# Long-range interactions between quantum atoms: limits and scaling for LiF and NaCl pairs

## 1. Split the energy

Use atomic units, fixed nuclei and a partition of space into atomic domains. Let $\rho$ be the electron density and $\rho_2$ the symmetric pair density, normalised to $N(N-1)$. Write

$$\rho_2(\mathbf r_1,\mathbf r_2)=\rho(\mathbf r_1)\rho(\mathbf r_2)-\rho_{xc}(\mathbf r_1,\mathbf r_2).$$

Assigning every integral to domains gives

$$E=\sum_A E_{\rm self}(A)+\sum_{A<B}\left[V_{cl}(AB)+V_{xc}(AB)\right].$$

$E_{\rm self}(A)$ holds the kinetic energy, the attraction to the atom's own nucleus and the electron repulsion within $A$. $V_{cl}$ is the Coulomb energy between the total charge densities of $A$ and $B$, nuclei included. The rest is

$$V_{xc}=-\int_A\!\int_B\frac{\rho_{xc}}{r_{12}},\qquad \delta=2\int_A\!\int_B\rho_{xc},$$

where $\delta$ is the delocalisation index.

**Predict:** what survives when $R$ is large compared with displacements inside the atoms?

Put $z$ along $A\to B$, and let $\mathbf s$ be the displacement in $B$ minus that in $A$, each from its own nucleus. For $s<R$,

$$\frac1{|R\hat z+\mathbf s|}=\frac1R-\frac{s_z}{R^2}+\dots$$

With charges $q_A,q_B$ and dipoles $\mu_A,\mu_B$ along $z$,

$$V_{cl}=\frac{q_Aq_B}{R}+\frac{q_B\mu_A-q_A\mu_B}{R^2}+\dots,\qquad V_{xc}=-\frac{\delta}{2R}\left(1-\frac{\langle s_z\rangle}{R}+\dots\right).$$

The mean is weighted by $\rho_{xc}$ over $A\times B$, with $\delta\ne0$.

## 2. Choose a solvable pair

Model the cation $A$ and anion $B$ as point cores of charge $+1$ sharing two electrons in one orbital, with weight $w$ on $A$. Drop products of orbitals on different atoms. Then $q_A=-q_B=q=1-2w$, and $\rho_{xc}=2\phi^2\phi^2$ gives

$$\delta=4w(1-w)=1-q^2.$$

Let the orbital energies differ by a fixed $\Delta>0$, with $B$ lower, and let the effective coupling be $t=t_0e^{-R/\lambda}$. With $x=2t/\Delta$, the lower eigenvector gives

$$q=\frac1{\sqrt{1+x^2}},\qquad \delta=\frac{x^2}{1+x^2}.$$

The orbital densities are spherical and disjoint. That of $A$ is centred on its core; that of $B$ is shifted by $d$ towards $A$. Newton's shell theorem, with $u=d/R<1$, yields

$$V_{cl}=-\frac{q(q+u)}{R(1-u)},\qquad V_{xc}=-\frac{1-q^2}{2R(1-u)}.$$

## 3. Count the dimensionless groups

In SI units, both energies are $e^2/(4\pi\varepsilon_0R)$ times a function of $q$ and $u$. The charge depends on $t_0/\Delta$ and $R/\lambda$.

**Predict:** stretch $R$ and $d$ by the same factor at fixed $q$. What happens to $V_{xc}/V_{cl}$?

Nothing: both energies scale as $1/R$, and the ratio is $(1-q^2)/[2q(q+u)]$.

## 4. Visit the limits

**Small $u$, fixed $q>0$:**

$$V_{cl}=-\frac{q^2}{R}\left[1+\left(1+\frac1q\right)u+O(u^2)\right],\qquad V_{xc}=-\frac{\delta}{2R}\left[1+u+O(u^2)\right].$$

**Small or large $x$, at $u=0$:**

| Regime | $-RV_{cl}$ | $-RV_{xc}$ |
|---|---|---|
| $x\ll1$, ionic | $1-x^2$ | $x^2/2$ |
| $x\gg1$, covalent | $1/x^2$ | $\tfrac12(1-1/x^2)$ |

**Small $q$, fixed $u>0$:** $V_{cl}$ becomes linear in $q$. The change from linear to quadratic lies at $q=u$.

**Predict:** does $V_{xc}$ fall as $1/R$ when the pair is pulled apart?

That needs fixed $\delta$. Here, at $d=0$,

$$\frac{d\ln|V_{xc}|}{d\ln R}=-1-\frac{2q^2R}{\lambda}.$$

For $R\gg\lambda$ and $x\ll1$, $V_{xc}\approx-2t_0^2e^{-2R/\lambda}/(\Delta^2R)$, while $V_{cl}\approx-1/R$.

## 5. Locate the crossover

Setting $V_{xc}=V_{cl}$ gives $3q^2+2uq-1=0$, so

$$q_c=\frac{\sqrt{u^2+3}-u}{3}=\frac1{\sqrt3}-\frac u3+O(u^2).$$

At $u=0$ this means $x=\sqrt2$ and, for $\sqrt2\,t_0>\Delta$,

$$R_c=\lambda\ln\frac{\sqrt2\,t_0}{\Delta}.$$

Setting $V_{xc}=V_{cl}$ at $u=0$ picks out the point where the two curves of scaled energy against $x$ cross. On the ionic side, at smaller $x$, the classical term is the larger and $-RV_{cl}$ tends to 1. On the covalent side it dies away, while $-RV_{xc}$ levels off at 1/2.

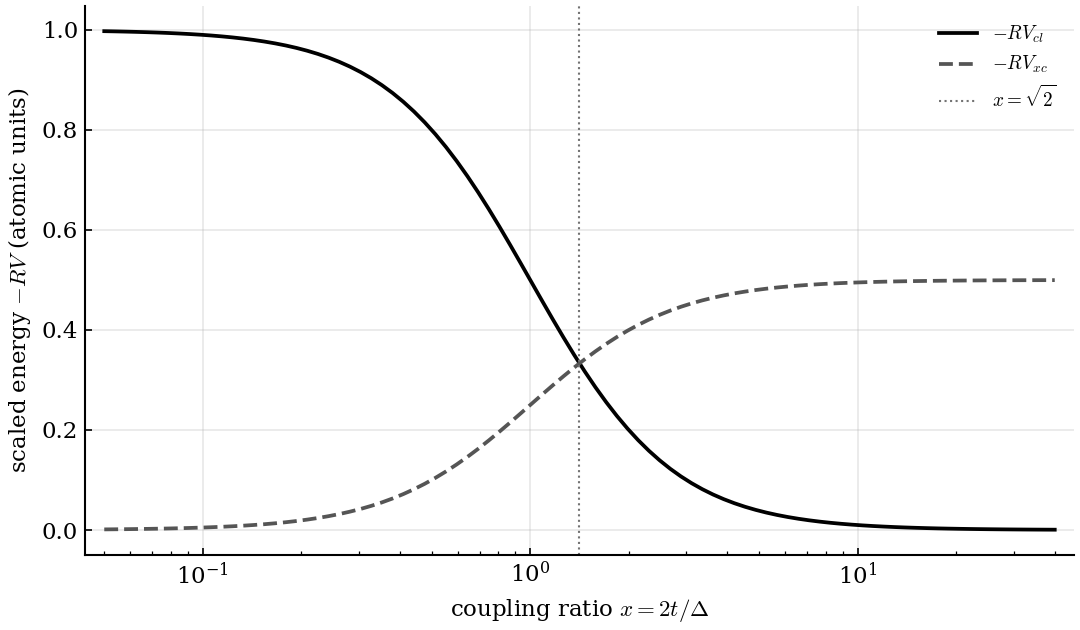

## 6. Put in numbers

The nearest cation–anion distance in rock salt is $a/2$. The compiled lattice constants are 4.028 Å for LiF (room temperature; "Compression behavior of lithium fluoride", NSF PAR) and 5.64 Å for NaCl (300 K; Wikipedia). Use these distances for two isolated model pairs. Both share the assumed parameters $\Delta=$ 10 eV, $t_0=$ 20 eV, $\lambda=$ 1 Å and $d=$ 0.1 Å.

**Predict:** which spacing gives the larger $\delta$?

| Quantity | LiF spacing | NaCl spacing |
|---|---|---|
| $R$ / Å | 2.01 | 2.82 |
| $q$ | 0.882 | 0.973 |
| $\delta$ | 0.222 | 0.0538 |
| $-q^2/R$ / eV | −5.56 | −4.83 |
| $V_{cl}$ / eV | −6.18 | −5.19 |
| $-\delta/(2R)$ / eV | −0.793 | −0.137 |
| $V_{xc}$ / eV | −0.834 | −0.142 |

The shorter spacing has the larger $\delta$, because $t$ is larger there. In both pairs $q>u$ and $|V_{cl}|>|V_{xc}|$.

The crossover lies at 1.04 Å for $d=0$ and at 0.951 Å for the assumed shift, provided the orbital spheres remain disjoint there. Both values lie below the two spacings. The charges, energies and crossovers belong to the model; the crystals supply its distances.